Suppose you want to use mean-field theory for the ground-state energy of a small correlated ring, and you need to choose how strong the interaction may be. A sensible requirement is that the energy error stay below one tenth of the spacing to the first excited state. The test case is a six-site Hubbard ring with three up and three down electrons, hopping $t = 0.53$ eV and on-site repulsion $U$. Its mean-field energy, with collinear moments allowed to form, is compared with exact diagonalisation.

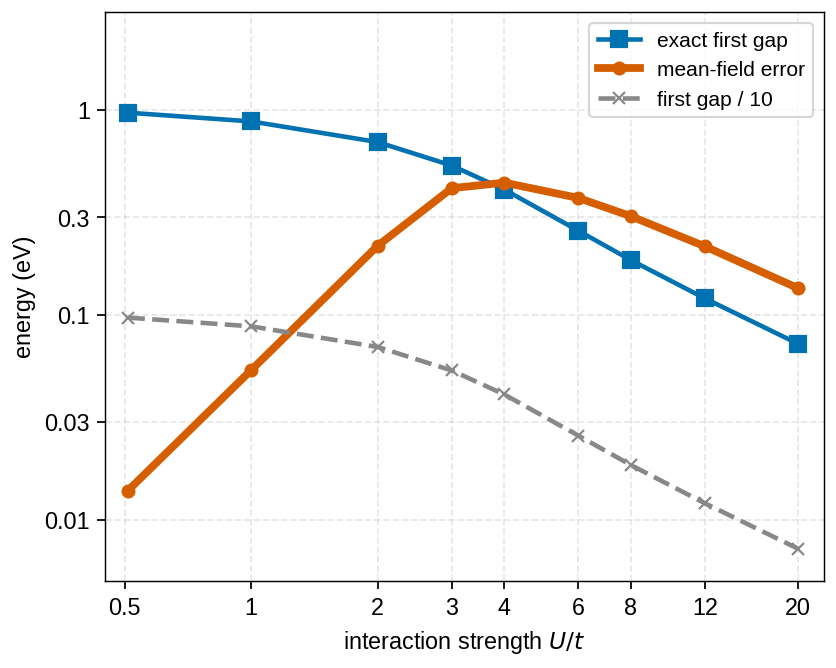

The requirement is met wherever orange lies below the dashed grey line. To see why that happens only on the left, build the curves up from their two limits.

**Start without repulsion.** The ring's orbitals lie at $-2t$, $-t$ (twice), $+t$ (twice) and $+2t$. Six electrons fill the lower three, leaving a gap of $2t = 1.06$ eV. This is the value towards which the blue curve flattens on the left.

**Switch on a little $U$.** Two degenerate particle–hole excitations share the same crystal momentum, $\pi$ per site. Repulsion mixes them, and their lowest triplet combination drops by $U/3$ to first order. At $U/t = 1$ the gap should therefore be $2t - t/3 = 0.88$ eV, which is where the second blue square sits. The gap closes gently because its leading change is linear in $U$ with a small coefficient.

The mean-field error starts one order later. With no moments, each site holds half an electron of each spin, so mean field assigns the repulsion an energy $6 \times U/4$. That is exactly the first-order term. What it misses is the second-order response, in which electrons avoid one another, and this grows as $U^2$.

Check the orange line between $U/t = 1$ and 2: doubling the interaction raises the error about fourfold. The law holds so well because particle–hole symmetry at half filling forbids a $U^3$ term; the next correction is of order $U^4$.

**Let moments form.** Continue that quadratic rise from $U/t = 2$ to 4 and the error would reach about $4 \times 0.22 = 0.88$ eV. The orange point at 4 lies at half of this. Between 2 and 3, mean field has found a cheaper way to avoid double occupancy: it places mostly up spins on one set of alternate sites and mostly down spins on the other. This limits the energy error, at the price of a broken spin symmetry that the exact ground state of this finite ring does not have.

**Go to large $U$.** Charge motion is now nearly frozen, and the remaining low-energy scale is the exchange $J = 4t^2/U$. Virtual hopping gives each antiparallel bond an energy $-J/2$, so the mean-field spin pattern has a total energy of $-3J$. The exact spins also gain energy by exchanging places coherently. For a six-site Heisenberg ring, measured from the same zero, the ground-state energy is $-4.30J$, and the first excitation lies $0.685J$ above it. Hence

$$
\text{error} \to 1.30J, \qquad \text{gap} \to 0.685J .
$$

At $U/t = 20$, $J = 0.106$ eV, which gives 0.138 eV for the error and 0.073 eV for the gap. Compare these with the last orange and blue points.

Both quantities fall as $1/U$, so on logarithmic axes the two curves become parallel. Their vertical separation tends to a fixed ratio, $1.30/0.685 \approx 1.9$. Stronger interaction makes the mean-field energy better in electronvolts, but no better relative to the spectrum it has to resolve.

**Now choose the setting.** The answer depends on which kind of accuracy you need.

- **Error below one tenth of the gap.** Find the orange–grey crossing and stay to its left. Among the calculated points, $U/t = 1$ is the largest that passes, with an error of about 6% of the gap. For this ring that means $U = 0.53$ eV. The crossing itself leaves a little more room, but the error climbs steeply there, so a small uncertainty in $U$ would use up the margin.
- **Error merely below the gap.** The limit moves to the orange–blue crossing. Beyond it there is no second usable window: the large-$U$ ratio keeps orange above blue.
- **A fixed tolerance of 0.15 eV.** Here both ends work. The points at $U/t = 1$ and 20 pass, while the middle of the range fails. At 20, however, the permitted error exceeds the first excitation energy, so the setting suits a coarse total energy, not a question about low-lying spin states.

The first two choices carry over to six-site rings of other materials through $U/t$ alone. Changing $t$ at fixed $U/t$ multiplies every energy by the same factor, which shifts all three curves vertically together and leaves their crossings in place. Ring length is different: in longer half-filled rings the total error accumulates over more sites while the level spacing tends to shrink, so the safe limit must be found again.

The criterion compares a ground-state energy error with a level spacing. It does not test mean-field excitation energies, where errors in the two states may partly cancel.

Run time: the run behind this took 5.7 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
